Non-adiabatic deformation-potential shift of a band edge: cubic SrTiO₃ with heavy electrons

1. The question and the answer

An electron sits at the minimum of a parabolic conduction band. Thermal sound waves strain the crystal, the strain moves the band edge, and the electron responds. How far does its energy move between zero temperature and temperature T?

The model is a uniform, isotropic medium of volume V and density ρ. Its longitudinal sound waves have frequency ω = vq at wave number q. The electron has energy ε = ħ²q²/(2m) at wave vector q, and the minimum is the zero of energy. A strain s, meaning the divergence of the displacement, adds the potential energy D·s, where D is the deformation potential. The band holds this one electron, and q runs to infinity. Below, kT is the Boltzmann constant times T, and n = 1/(exp(ħω/kT) − 1) is the thermal phonon number. The temperature-independent zero-point shift is left out, so ΔE(T) is the thermal part alone.

The result has two limits:

(A) Cold, kT ≪ 2mv²:  ΔE = + π² D² (kT)⁴ / (60 ρ m ħ³ v⁷)

(B) Hot, kT ≫ 2mv²:  ΔE = − m D² (kT)² / (6 ρ ħ³ v³)

The edge first rises as T⁴. In the hot limit it lies below its zero-temperature position by an amount that grows as T².

2. First derivation: perturbation theory for the electron

Step 1, the coupling. A phonon of wave number q has the displacement amplitude √(ħ/(2ρVω)). Multiplying by q gives the strain and by D the matrix element g. With ω = vq,

|g|² = ħ D² q / (2ρvV).

Step 2, the second-order energy. The electron starts at energy 0. Emitting a phonon leads to an intermediate state higher by ε + ħω, with weight n + 1. Absorbing one leads to a state higher by ε − ħω, with weight n. Hence

shift = Σ_q |g|² [ −(n + 1)/(ε + ħω) − n/(ε − ħω) ].

This is the intraband Fan term of Allen-Heine-Cardona theory with the phonon energies kept in the denominators. The part proportional to n is

ΔE = −Σ_q |g|² n · 2ε/(ε² − ħ²ω²).

Step 3, the resonance. Inserting ε and ω gives

2ε/(ε² − ħ²ω²) = 4m / [ħ²(q² − q₀²)], with q₀ = 2mv/ħ.

At q₀ the electron can absorb a phonon with energy conserved. An infinitesimal imaginary part in the denominator then yields a decay rate in the imaginary part of the energy. The real part, which is the shift, is the principal value P of the sum.

Step 4, the integral. Replace Σ_q by V/(2π²) ∫ q² dq, and set x = ħvq/kT and b = ħvq₀/kT = 2mv²/kT. Then

ΔE = −[m D² (kT)² / (π² ρ ħ³ v³)] · J(b),

J(b) = P∫₀^∞ x³ / [(eˣ − 1)(x² − b²)] dx.

Step 5, a closed form. Write x³/(x² − b²) = x + b²x/(x² − b²). The first term integrates to π²/6. For the second, use Binet's formula for the digamma function ψ, valid for Re z > 0:

ψ(z) = ln z − 1/(2z) − 2∫₀^∞ t dt / [(t² + z²)(exp(2πt) − 1)].

Let z approach the imaginary value ib/(2π), substitute x = 2πt and take real parts. The term 1/(2z) becomes imaginary and drops out. This leaves

J(b) = π²/6 + (b²/2) [ ln(b/2π) − Re ψ(ib/2π) ].

Step 6, the limits. For large y, Re ψ(iy) = ln y + 1/(12y²) + 1/(120y⁴) + … With y = b/2π, the 1/(12y²) term cancels π²/6, and the next term gives

J → −π⁴/(15b²) for b → ∞.

Putting b = 2mv²/kT into the expression of step 4 gives result (A). For b → 0, Re ψ(ib/2π) stays finite and b² ln b tends to zero, so J → π²/6. This gives result (B).

The adiabatic approximation drops ħω from the denominators in step 2. That amounts to setting b = 0 in J, so it gives formula (B) at every temperature. In the cold limit it therefore predicts the wrong sign and the wrong power of T.

3. Second derivation: how one electron retunes the sound waves

This route treats the electron as a small load on the lattice. It finds the change in each sound frequency and then the change in the free energy of the phonon gas.

Step 1, the electron in a wave. Let a classical strain wave s = s₀ cos(qx − ωt) travel along the coordinate x. The electron feels U₀ cos(qx − ωt), with U₀ = D s₀. To first order its wave function is

ψ = V^(−1/2) [1 + α exp(i(qx − ωt)) + β exp(−i(qx − ωt))].

The time-dependent Schrödinger equation, matched term by term, requires

α = (U₀/2)/(ħω − ε),  β = −(U₀/2)/(ħω + ε).

The first-order density is (2/V)(α + β) cos(qx − ωt). It equals χDs, with

χ = 2ε / { V [(ħω)² − ε²] }.

Step 2, the lattice with its load. The energy density is ½ρ(∂u/∂t)² + ½ρv²s² + D s N, where u is the displacement, s = ∂u/∂x and N is the electron density. The equation of motion is

ρ ∂²u/∂t² = ∂/∂x (ρv²s + D N).

The uniform part of N has no gradient and exerts no force. The modulated part turns the stiffness ρv² into ρv² + D²χ. Therefore ω² = q²(v² + D²χ/ρ), and to first order in D²

δω = D² q χ / (2ρv), with χ taken at ω = vq.

Step 3, from frequencies to the band edge. To this order each wave remains a harmonic oscillator with level spacing ħ(ω + δω). With the electron held in the state that develops from the band minimum, the thermal free energy of the phonons changes by

ΔE = Σ_q ħ δω n.

This is the mean over thermal phonon numbers of the energy that the electron adds, hence the thermal shift of the edge.

Step 4, the cold limit. For q ≪ q₀, ε is small compared with ħω, and χ tends to 1/(mv²V). The frequency change is then proportional to q, so the electron raises the sound speed by

δv = D² / (2ρ m v³ V).

When kT ≪ 2mv², the thermal waves lie in this range. One branch of phonons with speed v has the thermal free energy

F = −π² V (kT)⁴ / (90 ħ³ v³).

Its change is (∂F/∂v) δv = [π² V (kT)⁴ / (30 ħ³ v⁴)] δv, which is result (A). The sign has a mechanical origin: the wave drives the electron above its natural frequency ε/ħ, the electron density gathers where its potential energy is high, and the lattice becomes stiffer.

Step 5, the hot limit. For q ≫ q₀, ε exceeds ħω, and χ tends to −4m/(ħ²q²V). The electron density now gathers where its potential energy is low, and the lattice softens:

δω = −2mD² / (ρ v ħ² q V).

Waves with q of order q₀ contribute in proportion to b. This follows from n ≈ 1/x: with x = bξ their part of the integral is b·P∫ ξ²/(ξ² − 1) dξ over a finite range. It vanishes as b → 0. The remaining waves give

ΔE = −[m D² / (π² ρ v ħ)] ∫₀^∞ q n dq = −[m D² / (π² ρ v ħ)] · (π²/6)(kT/ħv)²,

which is result (B).

4. What each route assumes

Both routes assume:
- an isotropic parabolic band with a single electron in it, so no state is blocked by other electrons;
- one longitudinal branch with ω = vq, and thermal waves well inside the Brillouin zone;
- a coupling linear in strain and unscreened, with results kept to order D². Interband terms, the Debye-Waller term and coupling to optical phonons are outside the model.

The first route also assumes:
- the energy denominators are taken at the unshifted band edge;
- the shift is the real part of the second-order energy, which fixes the principal value at q₀.

The second route also assumes:
- the electron's linear response to a classical wave gives the frequency of the quantised wave;
- the electron stays in the state that develops from the minimum while the phonons are in thermal equilibrium;
- T is well inside one of the two limits, since steps 4 and 5 use the limiting forms of χ.

5. Numbers for a SrTiO₃ model

The lattice constant is 3.905 Å (Zhang 2017) and the bulk modulus is B = 172.1 GPa (Guennou 2010), both compiled room-temperature values. The model keeps them, and the cubic structure, at every temperature. One formula unit per cubic cell gives ρ = 5120 kg/m³. With an assumed shear modulus G = 110 GPa, the isotropic relation v = √((B + 4G/3)/ρ) gives v = 7890 m/s. The mass is assumed to be 5 free-electron masses and the deformation potential 5 eV. The shifts below therefore belong to this model.

The crossover energy 2mv² is 3.54 meV, or 41.1 K as a temperature. It is proportional to the mass, so heavier electrons extend the cold regime upwards. The function J changes sign at b = 2.62, which here means T = 15.7 K.

Thermal shift in meV:

T (K) | full, from J(b) | formula (A) | formula (B)
2 | 7.71 × 10⁻⁶ | 7.34 × 10⁻⁶ | −7.86 × 10⁻⁴
10 | 0.00327 | 0.00459 | −0.0196
50 | −0.342 | 2.87 | −0.491
100 | −1.75 | 45.9 | −1.96

At 2 K the full shift is 1.05 times formula (A). At 100 K it is 0.889 times formula (B). At 10 K the full shift is positive while the adiabatic formula (B) is negative.

The sharp dip at 15.7 K marks the sign change of the full shift, which is positive on the cold side and negative on the hot side. The curves give the magnitude of ΔE against temperature on logarithmic axes, with the mass fixed at 5 free-electron masses, D at 5 eV and v at 7890 m/s. The full result lies close to formula (A) at the cold end and approaches formula (B) at the hot end.

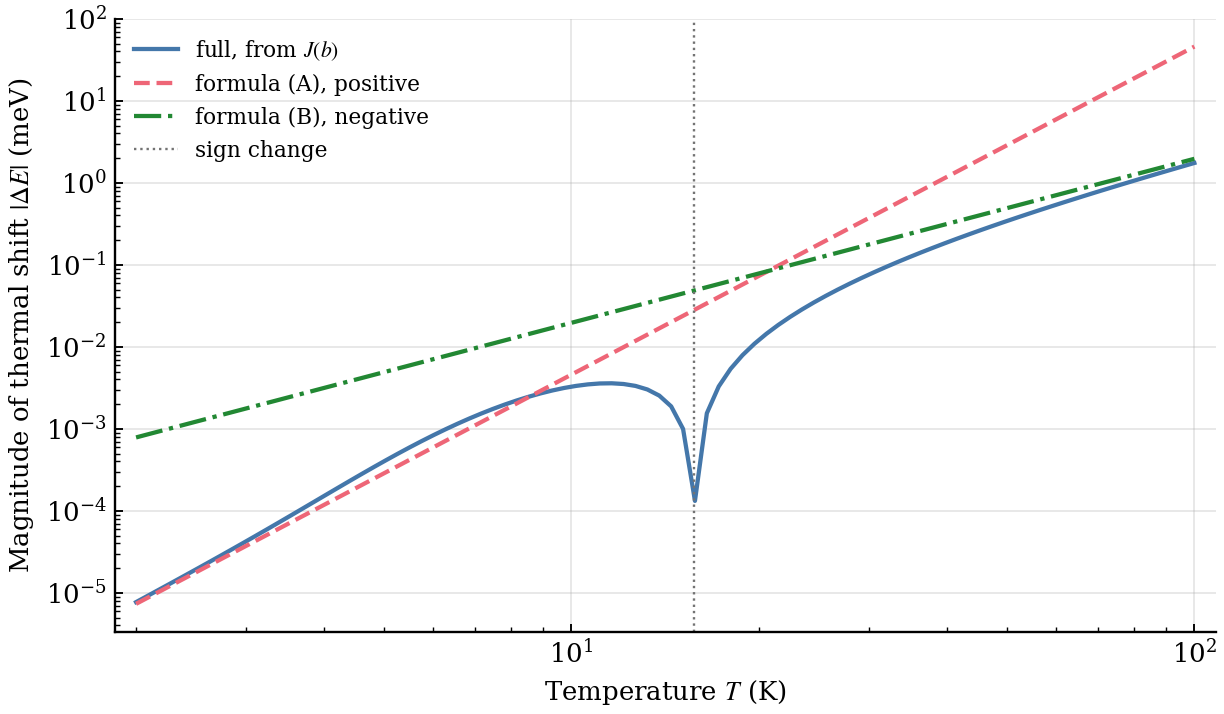

The table uses the continuum integral without an upper limit. At 100 K, waves with q above π divided by the lattice constant supply 2.8 percent of the integral behind formula (B).